# Choosing the outer exchange in a four-spin chain

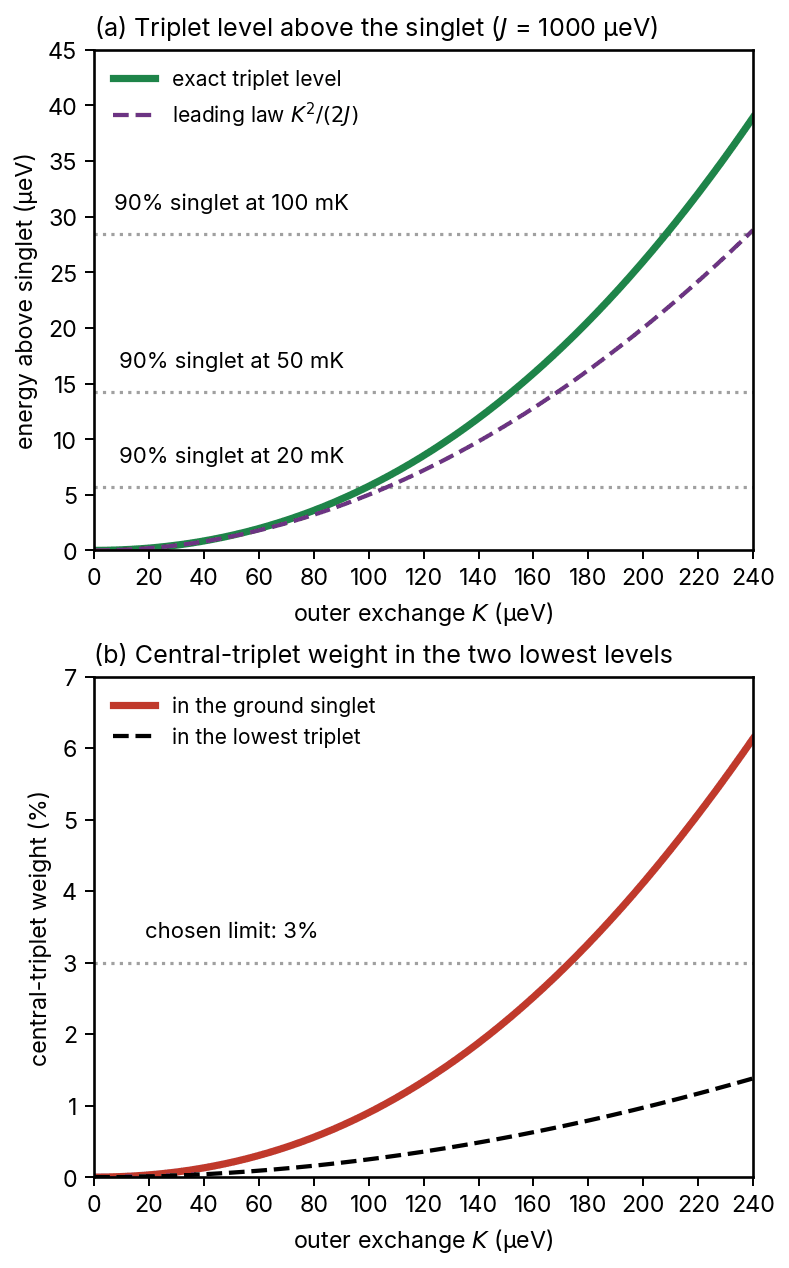

Four donor electrons sit in a row in silicon. The middle two are coupled by a strong antiferromagnetic exchange $J$, and each end spin is tied to its inner neighbour by a weaker exchange $K$. The inner pair settles into a singlet, yet it still passes a coupling from one end spin to the other. Suppose we want that coupling to hold the chain in its ground singlet with 90% probability at 50 mK in zero field, while the inner pair stays nearly a pure singlet. Which $K$ should we build?

**The lower bound.** Panel (a) gives the height $\Delta$ of the lowest triplet above the ground singlet, from exact diagonalization of the spin model. Higher levels lie far enough up to be ignored here, so one singlet competes with three triplet states:

$$p=\frac{1}{1+3e^{-\Delta/k_BT}} .$$

Setting $p=0.9$ gives $\Delta=k_BT\ln 27$, which is the height of the dotted lines. Find where the green curve crosses the 50 mK line and drop to the axis: $K$ must be at least this large.

**The upper bound.** The splitting has a price. The outer bonds mix some triplet character into the inner pair, and they do so more strongly when the whole chain is a singlet, hence the red curve above the black one in panel (b). For small $K/J$, this mixing lowers each level by about $J$ times its triplet weight, so

$$\Delta\approx J\,(w_S-w_T),$$

where $w_S$ and $w_T$ are the red and black weights, written as fractions. The vertical distance between those two curves is thus, to leading order, the splitting itself in units of $J$. An end coupling made this way cannot be had with an untouched inner pair.

How much mixing to accept is the designer's decision. With the 3% limit drawn here, the red curve stops us at $K\approx173$ µeV. Carry your 50 mK crossing down to panel (b) and it falls to the left of this stop, so a window is open. A value of $K=160$ µeV lies inside it, with roughly 10 µeV to spare on either side.

The purple dashed law, $K^2/(2J)$, would have placed the lower bound much closer to the stop and hidden most of the window. It underestimates the splitting because the triplet-pair state mixed into the singlet lies only $J-K$ above it, not $J$.

**A hotter refrigerator.** Now ask for 90% at 100 mK. Follow the green curve to the top dotted line, then read the red curve at the same $K$: the limit is broken. The highest temperature that this $J$ allows follows from the green curve at the stop, where $\Delta\approx19$ µeV:

$$T_{\max}=\frac{19\ \text{µeV}}{(0.0862\ \text{µeV/mK})\times 3.30}\approx 67\ \text{mK}.$$

To go further, change $J$. At fixed $K$, a larger $J$ weakens the end coupling, as the leading law shows. But the weights depend only on the ratio $K/J$, while at a fixed ratio every energy grows in proportion to $J$. Hold $K/J$ at 0.173, and the 28.4 µeV needed at 100 mK requires

$$J\approx 1000\ \text{µeV}\times\frac{28.4}{19}\approx1500\ \text{µeV},\qquad K\approx 0.173\times1500\ \text{µeV}\approx260\ \text{µeV}.$$

These are the minimum values, with no margin. The rule for this chain is to let the tolerated mixing fix $K/J$, and then let the temperature fix $J$.

**Tolerance.** Both outer bonds were taken as equal. If they differ, the leading splitting follows their product, so at the 50 mK design value one bond a tenth too weak uses up nearly all the thermal margin. Exchange between donors in silicon is sensitive to displacements on the scale of the lattice, so such a mismatch can easily occur. Where placement is uncertain, a colder setting is the safer choice: the 20 mK line meets the green curve much further left, and the window widens accordingly.